\section*{Zero-point and thermal average of a molecular property}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The nuclei move on one Born--Oppenheimer surface $V$ with a single minimum, and $V$ confines the vibrations. The molecule is in thermal equilibrium at temperature $T$.
\item $q_i$ are dimensionless normal coordinates measured from the minimum, $p_i$ their momenta, with $[q_i,p_j]=\mathrm{i}\,\delta_{ij}$. A mass-weighted normal coordinate $Q_i$ of angular frequency $\Omega_i$ is $Q_i=\sqrt{\hbar/\Omega_i}\,q_i$.
\item $w_i=\hbar\Omega_i$ is the harmonic quantum, an energy. Division of $w_i$ and of the cubic constants by $hc$ turns both into wavenumbers and leaves their ratios unchanged.
\item All sums are unrestricted. Each component of a degenerate mode counts as a mode.
\item Rotation is classical, with body-fixed angular momentum components $J_\alpha$. Coupling between $J_\alpha$ and vibrational angular momentum, and the energy of the latter, are left out.
\end{itemize}

A bookkeeping parameter $\epsilon$, set to 1 at the end, orders the expansions. Each further power of $q$ brings one further power of $\epsilon$:
\begin{equation}
V=\frac12\sum_i w_i q_i^2+\frac{\epsilon}{6}\sum_{ijk}\phi_{ijk}q_iq_jq_k+\epsilon^2(\text{quartic})+\dots
\end{equation}
\begin{equation}
P=P_e+\epsilon\sum_i P_i q_i+\frac{\epsilon^2}{2}\sum_{ij}P_{ij}q_iq_j+\epsilon^3(\text{cubic})+\dots
\end{equation}
Here $P_i$ and $P_{ij}$ are derivatives of the property at the minimum. Thermal averages are assumed to have an asymptotic expansion in $\epsilon$.

The rotational energy is $\frac12\sum_{\alpha\beta}\mu_{\alpha\beta}(q)J_\alpha J_\beta$. To first order in $q$, $\mu$ is the inverse of the inertia tensor. In principal axes of the equilibrium structure, with moments $I_\alpha$ and $a_i^{\alpha\beta}=\partial I_{\alpha\beta}/\partial q_i$,
\begin{equation}
\mu_{\alpha\beta}=\frac{\delta_{\alpha\beta}}{I_\alpha}-\epsilon\sum_i\frac{a_i^{\alpha\beta}}{I_\alpha I_\beta}\,q_i+\dots
\end{equation}
This follows from $\partial(I^{-1})=-I^{-1}(\partial I)I^{-1}$. For a linear molecule $\alpha$ runs over the two axes perpendicular to the molecule.

\subsection*{2. Mean square of a coordinate}

At $\epsilon=0$ the modes are independent oscillators. With $q=(b+b^\dagger)/\sqrt2$, the level $n$ has
\begin{equation}
\langle n|q^2|n\rangle=\tfrac12\langle n|bb^\dagger+b^\dagger b|n\rangle=n+\tfrac12 .
\end{equation}
Let $x=w/k_BT$. The partition function is a geometric series,
\begin{equation}
Z=\sum_{n=0}^\infty e^{-(n+1/2)x}=\frac{1}{2\sinh(x/2)},
\end{equation}
and the mean of $n+\frac12$ is $-\partial\ln Z/\partial x$. Hence
\begin{equation}
\langle q_i^2\rangle_0=\frac{c_i}{2},\qquad c_i=\coth\frac{w_i}{2k_BT}.
\end{equation}
For $i\neq j$ the average factorises, and $\langle q_i\rangle_0=0$ by parity. So $\langle q_iq_j\rangle_0=\frac12c_i\delta_{ij}$, for degenerate modes too.

Limits: $c_i\to1$ for $T\to0$, and $c_i\to2k_BT/w_i$ for $k_BT\gg w_i$.

\subsection*{3. Parity in $\epsilon$}

Reversal of all $q_i$ and $p_i$ turns $H(\epsilon)$ into $H(-\epsilon)$, because every factor $\epsilon$ beyond the harmonic terms accompanies one extra factor $q$. It follows that

\begin{itemize}
\item averages of an even number of coordinates are even in $\epsilon$, so $\langle q_iq_j\rangle=\frac12c_i\delta_{ij}+O(\epsilon^2)$;
\item averages of an odd number of coordinates are odd in $\epsilon$, so $\langle q_i\rangle$ and $\langle q_iq_jq_k\rangle$ are $O(\epsilon)$.
\end{itemize}

\subsection*{4. Mean displacement from force balance}

At fixed $J$ the density operator $\rho\propto e^{-H/k_BT}$ commutes with $H$. Cyclic invariance of the trace gives $\langle[H,p_i]\rangle=0$. The kinetic energy commutes with $p_i$, and $[f(q),p_i]=\mathrm{i}\,\partial f/\partial q_i$. The mean force therefore vanishes:
\begin{equation}
\Big\langle\frac{\partial V}{\partial q_i}\Big\rangle+\frac12\sum_{\alpha\beta}\Big\langle\frac{\partial\mu_{\alpha\beta}}{\partial q_i}J_\alpha J_\beta\Big\rangle=0 .
\end{equation}
This holds for each $J$, hence also after averaging over $J$.

\emph{Potential part.} The three equivalent positions of $q_i$ in the cubic term turn $1/6$ into $1/2$:
\begin{equation}
\Big\langle\frac{\partial V}{\partial q_i}\Big\rangle=w_i\langle q_i\rangle+\frac{\epsilon}{2}\sum_{jk}\phi_{ijk}\langle q_jq_k\rangle+O(\epsilon^3).
\end{equation}
The quartic term enters as $\epsilon^2\langle qqq\rangle$, which is $O(\epsilon^3)$ by Section 3. Inserting $\langle q_jq_k\rangle$ gives $\frac{\epsilon}{4}\sum_j\phi_{ijj}c_j$ for the second term.

\emph{Rotational part.} To leading order the weight of $J$ is $\exp(-\sum_\alpha J_\alpha^2/2I_\alpha k_BT)$, a Gaussian with $\langle J_\alpha J_\beta\rangle=I_\alpha k_BT\,\delta_{\alpha\beta}$. With (3) the rotational term becomes
\begin{equation}
-\frac{\epsilon}{2}\sum_\alpha\frac{a_i^{\alpha\alpha}}{I_\alpha^2}\,I_\alpha k_BT=-\frac{\epsilon k_BT}{2}\sum_\alpha\frac{a_i^{\alpha\alpha}}{I_\alpha}.
\end{equation}

Solving for the displacement:
\begin{equation}
\langle q_i\rangle=-\frac{\epsilon}{4w_i}\sum_j\phi_{ijj}c_j+\frac{\epsilon k_BT}{2w_i}\sum_\alpha\frac{a_i^{\alpha\alpha}}{I_\alpha}+O(\epsilon^3).
\end{equation}
The first term is vibrational, the second centrifugal and linear in $T$.

\subsection*{5. The property average}

Average (2). The linear term needs $\langle q_i\rangle$, the quadratic term needs $\langle q_iq_j\rangle_0$, and the cubic term is $\epsilon^3O(\epsilon)$. With $\epsilon=1$, through second order,
\begin{equation}
\boxed{\;
\langle P\rangle=P_e+\frac14\sum_iP_{ii}c_i-\frac14\sum_i\frac{P_i}{w_i}\sum_j\phi_{ijj}c_j+\frac{k_BT}{2}\sum_i\frac{P_i}{w_i}\sum_\alpha\frac{a_i^{\alpha\alpha}}{I_\alpha}\;}
\end{equation}
The omitted terms are of order $\epsilon^4$. The zero-point average follows with $c_i=1$ and, for a molecule in its rotational ground state $J=0$, without the last term.

\emph{Effective geometry.} Let $\bar q_i=\langle q_i\rangle$. Since $\bar q_i=O(\epsilon)$,
\begin{equation}
P(\bar q)=P_e+\epsilon\sum_iP_i\bar q_i+O(\epsilon^4),
\end{equation}
and $\epsilon^2P_{ii}$ at $\bar q$ differs from its value at the minimum by $O(\epsilon^4)$. Therefore
\begin{equation}
\langle P\rangle=P(\bar q)+\frac14\sum_iP_{ii}(\bar q)\,c_i+O(\epsilon^4).
\end{equation}
The terms with $\phi_{ijj}$ and $a_i^{\alpha\alpha}$ have moved into the geometry at which $P$ is evaluated.

\subsection*{6. Distances as properties}

Take $P=r$, the distance of two nuclei that lie on the $z$ axis at equilibrium. For relative displacements $\Delta x,\Delta y,\Delta z$,
\begin{equation}
r=\sqrt{(r_e+\Delta z)^2+\Delta x^2+\Delta y^2}=r_e+\Delta z+\frac{\Delta x^2+\Delta y^2}{2r_e}+\dots
\end{equation}
Definitions:
\begin{itemize}
\item $r_g=\langle r\rangle$, the mean distance;
\item $r_\alpha=r_e+\langle\Delta z\rangle_{\rm vib}$, the distance between vibrationally averaged positions. The centrifugal displacement $\delta r$ is kept apart from it.
\end{itemize}
The displacements are linear in $q$, so $r_\alpha$ is $P$ at the vibrational effective geometry. The average then reads
\begin{equation}
r_g=r_\alpha+K+\delta r,\qquad K=\frac14\sum_iP_{ii}c_i=\frac{\langle\Delta x^2\rangle+\langle\Delta y^2\rangle}{2r_e}.
\end{equation}

\subsection*{7. Illustration: C$_2$H$_2$ with a model force field}

\emph{Model.} Linear H--C--C--H with masses $m_H=$ 1.0078 amu and $m_C=$ 12 amu. All force-field parameters and equilibrium distances are assumed, so the results belong to the model. Let $R$ be the C--C and $r$ the C--H equilibrium distance. Each bond, stretched by $s$, has the energy $\frac12fs^2-\frac12afs^3$.

\begin{center}
\begin{tabular}{lccc}
assumed & distance (\AA) & $f$ (eV/\AA$^2$) & $a$ (\AA$^{-1}$)\\
C--C ($R,f_R,a_R$) & 1.2 & 100 & 2.1\\
C--H ($r,f_r,a_r$) & 1.06 & 39 & 1.8
\end{tabular}
\end{center}

Let $L$ and $\ell_n$ be the axial projections of the C--C and C--H bonds, and $\mathbf x$ the transverse displacements. The bend at carbon $n$, with $m$ the other carbon, is
\begin{equation}
\mathbf t_n=\frac{\mathbf x_{Hn}-\mathbf x_{Cn}}{\ell_n}-\frac{\mathbf x_{Cn}-\mathbf x_{Cm}}{L},
\end{equation}
with energy $\frac14k_u|\mathbf t_1+\mathbf t_2|^2+\frac14k_g|\mathbf t_1-\mathbf t_2|^2$. The assumed constants are $k_u=$ 2 eV and $k_g=$ 0.9 eV.

\emph{Symmetric stretches, $i=1,2$.} Both C--H bonds have the projection $\ell$. Let H and C move outward by $z_H,z_C$, so that $\Delta\ell=z_H-z_C$ and $\Delta L=2z_C$. In the coordinates $\sqrt{2m_H}z_H$ and $\sqrt{2m_C}z_C$ the Hessian has the elements
\begin{equation}
A=\frac{f_r}{m_H},\quad B=\frac{f_r+2f_R}{m_C},\quad C=-\frac{f_r}{\sqrt{m_Hm_C}} .
\end{equation}
Thus $\Omega_{1,2}^2=\frac12[A+B\pm\sqrt{(A-B)^2+4C^2}]$. Since $A>B$ here, mode 1 is the vector $(\cos\theta,\sin\theta)$ and mode 2 is $(-\sin\theta,\cos\theta)$, with $\theta=\frac12\arctan[2C/(A-B)]$. Write $u_i=\partial\ell/\partial q_i$, $v_i=\partial L/\partial q_i$. For a mode vector $(e_H,e_C)$,
\begin{equation}
u_i=\sqrt{\frac{\hbar}{\Omega_i}}\left(\frac{e_H}{\sqrt{2m_H}}-\frac{e_C}{\sqrt{2m_C}}\right),\qquad v_i=\sqrt{\frac{\hbar}{\Omega_i}}\,\frac{2e_C}{\sqrt{2m_C}} .
\end{equation}

\emph{Other modes.} Zero total momentum and zero angular momentum fix their shapes. Let $m=m_Hm_C/(m_H+m_C)$.
\begin{itemize}
\item Mode 3, antisymmetric stretch: the C--H bonds change by $\pm s$, $\Omega_3^2=f_r/m$, and $d_3=(\partial s/\partial q_3)^2=\hbar/(2m\Omega_3)$.
\item Mode 5, in-phase bend ($\mathbf t_1=\mathbf t_2$): H moves by $d$ relative to its C, $\Omega_5^2=k_u/(mr^2)$, and $d_5=(\partial d/\partial q_5)^2=\hbar/(2m\Omega_5)$.
\item Mode 4, out-of-phase bend ($\mathbf t_1=-\mathbf t_2$): at one end H moves by $h$ and C by $-\kappa h$, at the other end by the opposite amounts. Here
\begin{equation}
\kappa=\frac{m_H(R+2r)}{m_CR},\quad \tau=\frac{1+\kappa}{r}+\frac{2\kappa}{R},\quad M=m_H+m_C\kappa^2,
\end{equation}
$\Omega_4^2=k_g\tau^2/M$, and $d_4=(\partial h/\partial q_4)^2=\hbar/(2M\Omega_4)$.
\end{itemize}

\begin{center}
\begin{tabular}{lccccc}
mode $j$ & 1 & 2 & 3 & 4 & 5\\
$w_j/hc$ (cm$^{-1}$) & 3456 & 1998 & 3377 & 595.9 & 721.5\\
$c_j$ at 300 K & 1.0000 & 1.0001 & 1.0000 & 1.1218 & 1.0649
\end{tabular}
\end{center}

\emph{Cubic constants.} By symmetry $\phi_{ijj}=0$ unless $i=1,2$. The chain rule gives $\phi_{ijj}=u_iG^r_j+v_iG^R_j$, where $G^r_j=\partial^3V/\partial\ell\,\partial q_j^2$ and $G^R_j=\partial^3V/\partial L\,\partial q_j^2$. For stretches,
\begin{equation}
G^r_{1,2}=-6a_rf_ru_j^2,\quad G^r_3=-6a_rf_rd_3,\quad G^R_{1,2}=-3a_Rf_Rv_j^2,\quad G^R_3=0 .
\end{equation}
In a bend, a bond of axial length $\ell$ with relative transverse displacement $d$ has length $\ell+d^2/2\ell+\dots$, so it contributes $f_r\Delta\ell\,d^2/2r$ to the cubic energy. Adding the change of $\mathbf t_n$ with $\ell$ and $L$ gives, per component,
\begin{align}
G^r_4&=2d_4\left[\frac{f_r(1+\kappa)^2}{r}-\frac{2k_g\tau(1+\kappa)}{r^2}\right],\\
G^r_5&=2d_5\left[\frac{f_r}{r}-\frac{2k_u}{r^3}\right],\\
G^R_4&=2d_4\left[\frac{2f_R\kappa^2}{R}-\frac{4k_g\tau\kappa}{R^2}\right],\qquad G^R_5=0 .
\end{align}

\emph{Sum over $i$.} For symmetric stretches the harmonic energy is $f_r\Delta\ell^2+\frac12f_R\Delta L^2=\frac12\sum_iw_iq_i^2$. Inverting this quadratic form yields
\begin{equation}
\sum_i\frac{u_i^2}{w_i}=\frac1{2f_r},\qquad\sum_i\frac{v_i^2}{w_i}=\frac1{f_R},\qquad\sum_i\frac{u_iv_i}{w_i}=0 .
\end{equation}
The vibrational term of the average, with both components of each bend, becomes
\begin{align}
r_\alpha-r&=\frac{3a_r}{4}(u_1^2c_1+u_2^2c_2+d_3c_3)-\frac{G^r_4c_4+G^r_5c_5}{4f_r},\\
R_\alpha-R&=\frac{3a_R}{4}(v_1^2c_1+v_2^2c_2)-\frac{G^R_4c_4}{2f_R}.
\end{align}
The perpendicular terms are
\begin{equation}
K_r=\frac{(1+\kappa)^2d_4c_4+d_5c_5}{2r},\qquad K_R=\frac{2\kappa^2d_4c_4}{R}.
\end{equation}
For the centrifugal terms, $I=2m_H(L/2+\ell)^2+\frac12m_CL^2$. Two equal perpendicular moments and the same sums over $i$ give
\begin{equation}
\delta r=\frac{k_BT}{2f_rI}\frac{\partial I}{\partial\ell},\qquad\delta R=\frac{k_BT}{f_RI}\frac{\partial I}{\partial L},
\end{equation}
with $\partial I/\partial\ell=4m_H(R/2+r)$ and $\partial I/\partial L=2m_H(R/2+r)+m_CR$ at equilibrium.

\emph{Results} in \AA, each entry rounded separately. The column for 0 K refers to $J=0$.

\begin{center}
\begin{tabular}{lcccc}
 & C--H, 0 K & C--H, 300 K & C--C, 0 K & C--C, 300 K\\
$r_\alpha-r_e$ & -0.00789 & -0.01000 & 0.00271 & 0.00254\\
$K$ & 0.02409 & 0.02635 & 0.00154 & 0.00172\\
$\delta r$ & 0 & 0.00016 & 0 & 0.00032\\
$r_\alpha$ & 1.0521 & 1.0500 & 1.2027 & 1.2025\\
$r_g$ & 1.0762 & 1.0765 & 1.2042 & 1.2046
\end{tabular}
\end{center}

For C--H, $r_\alpha<r_e<r_g$ at both temperatures. The reason is visible in the sum $r_\alpha+K$: the terms of $G^r_4$ and $G^r_5$ proportional to $f_r$ cancel $K_r$, which leaves
\begin{equation}
r_g-r-\delta r=\frac{3a_r}{4}(u_1^2c_1+u_2^2c_2+d_3c_3)+\frac{k_g\tau(1+\kappa)d_4c_4}{f_rr^2}+\frac{k_ud_5c_5}{f_rr^3}.
\end{equation}
Every term on the right is positive. Bending shortens the distance between the mean positions, while the mean C--H distance itself exceeds $r_e$.

The C--H distance minus its equilibrium value $r_e$ is plotted against temperature for both definitions, $r_g$ and $r_\alpha$, with the masses and force field of the model held fixed. On heating, $r_\alpha$ falls further and further below $r_e$, whereas $r_g$ stays above $r_e$ and rises only slightly.

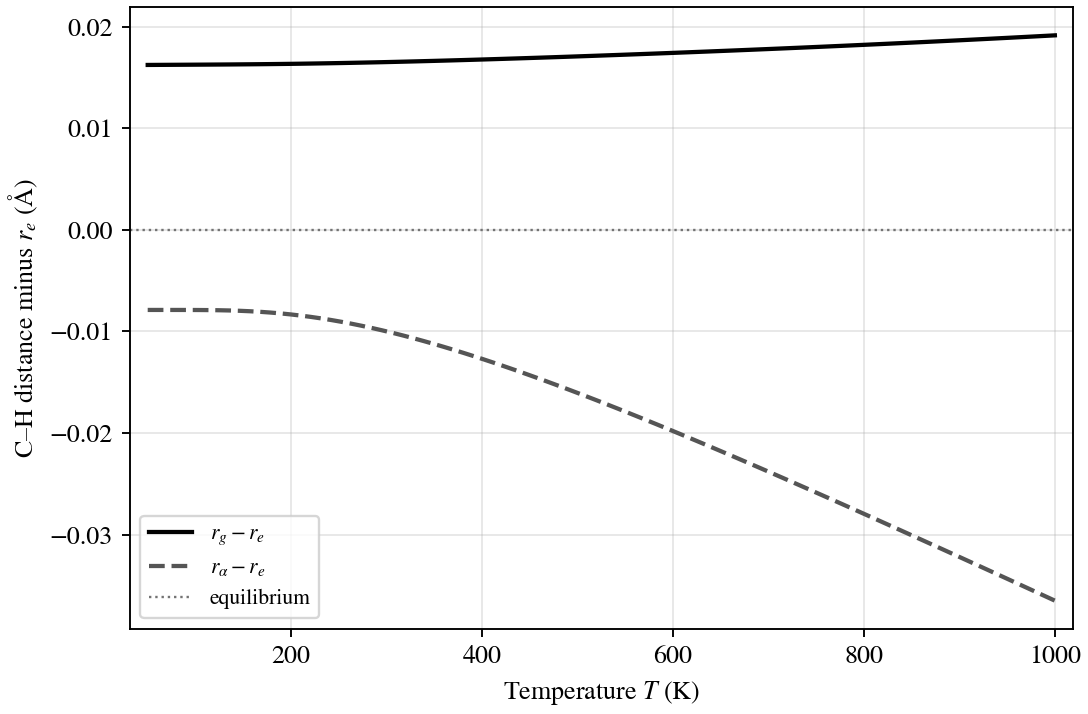

